# March C- and the word "unlinked"

An L2 cache tag array has $E=2048$ entries of $B=24$ bits. Its BIST writes and reads all-0 or all-1 words, running March C-:

$$\{w0;\ \Uparrow(r0,w1);\ \Uparrow(r1,w0);\ \Downarrow(r0,w1);\ \Downarrow(r1,w0);\ r0\}$$

Call the elements M0 to M5; arrows give address order. The coverage theorem says that this test detects all unlinked stuck-at, transition and address decoder faults, and all unlinked inversion, idempotent and state coupling faults between two cells in different entries. "Unlinked" means that no other fault alters the fault's effect.

## Where the assumption enters

Take an idempotent coupling fault: one chosen transition of an aggressor, up or down, forces the victim to a fixed value. Let the array start at all 0, so that M0 causes no transitions. Between a write to the victim and its next read, these aggressor transitions occur, in time order:

| Read in | Expected | Transitions ("below", "above": aggressor address relative to victim) |
|---|---|---|
| M1 | 0 | below, up ⇑ |
| M2 | 1 | above, up ⇑; then below, down ⇑ |
| M3 | 0 | above, down ⇑; then above, up ⇓ |
| M4 | 1 | below, up ⇓; then above, down ⇓ |
| M5 | 0 | below, down ⇓ |

**Predict:** how many reads expose a single fault?

One. Each class (side and transition) appears once before a read expecting 0 and once before a read expecting 1. The forced value is wrong in one of the two. Detection then needs that wrong value to survive until the read, and this is where "unlinked" is used.

## Drop it: two faults, one victim

Let fault $P$ force 0 and fault $Q$ force 1 on the same victim, with aggressors in two different entries, neither of them the victim's.

**Predict:** what must happen for both to escape?

$Q$ must act after $P$ before a read expecting 1, and $P$ after $Q$ before a read expecting 0. The classes must therefore share two rows of the table. Two different classes share at most one row, so $P$ and $Q$ belong to the same class. Each class runs once ⇑ and once ⇓, so one of the two aggressor orders satisfies both conditions.

Now assume that all address orders of the three entries are equally likely, and that transitions and forced values are independent and evenly split. The aggressors lie on the same side with probability 2/3, share a transition with probability 1/2, and have the masking order with probability 1/2:

$$\tfrac23\cdot\tfrac12\cdot\tfrac12=\tfrac16 .$$

Forced values are opposite with probability 1/2; equal values cannot mask each other. The escape probability is thus $1/12$.

## Size in the tag array

Assume exactly two such faults, with victims drawn independently and uniformly from the $EB$ cells, and each aggressor drawn independently and uniformly from the cells outside its victim's entry.

**Predict:** which two factors multiply $1/12$?

The victims coincide with probability $1/(EB)$, and the aggressors then occupy different entries with probability $(E-2)/(E-1)$. The first correction, from this kind of link, is an escape probability

$$p=\frac{1}{12\,EB}\,\frac{E-2}{E-1}=1.69 × 10⁻⁶.$$

If instead one defect creates both faults on one victim, with aggressors drawn as before, the factor $1/(EB)$ disappears and the escape probability becomes 8.33 %. The size of the correction therefore depends on whether the two faults arise independently.

The two escape probabilities move apart as the array grows: for independent faults the curve falls nearly as $1/E$, while for one defect creating both faults on one victim it stays close to $1/12$. Both are plotted against the number of entries $E$, with $B=24$ bits per entry held fixed, and the vertical line marks the tag array.

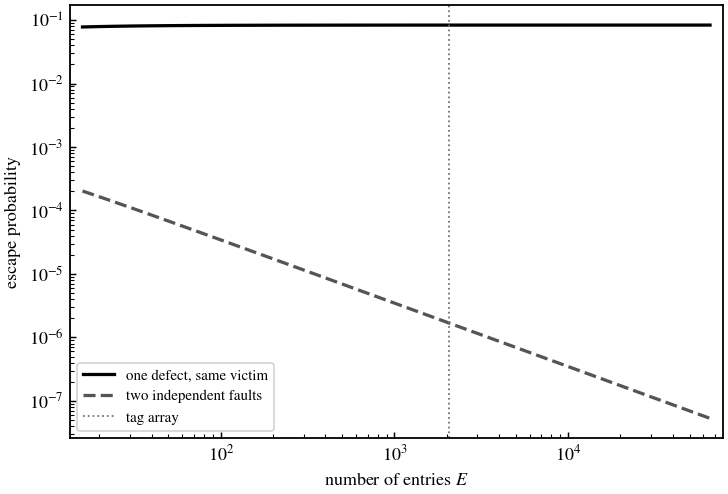

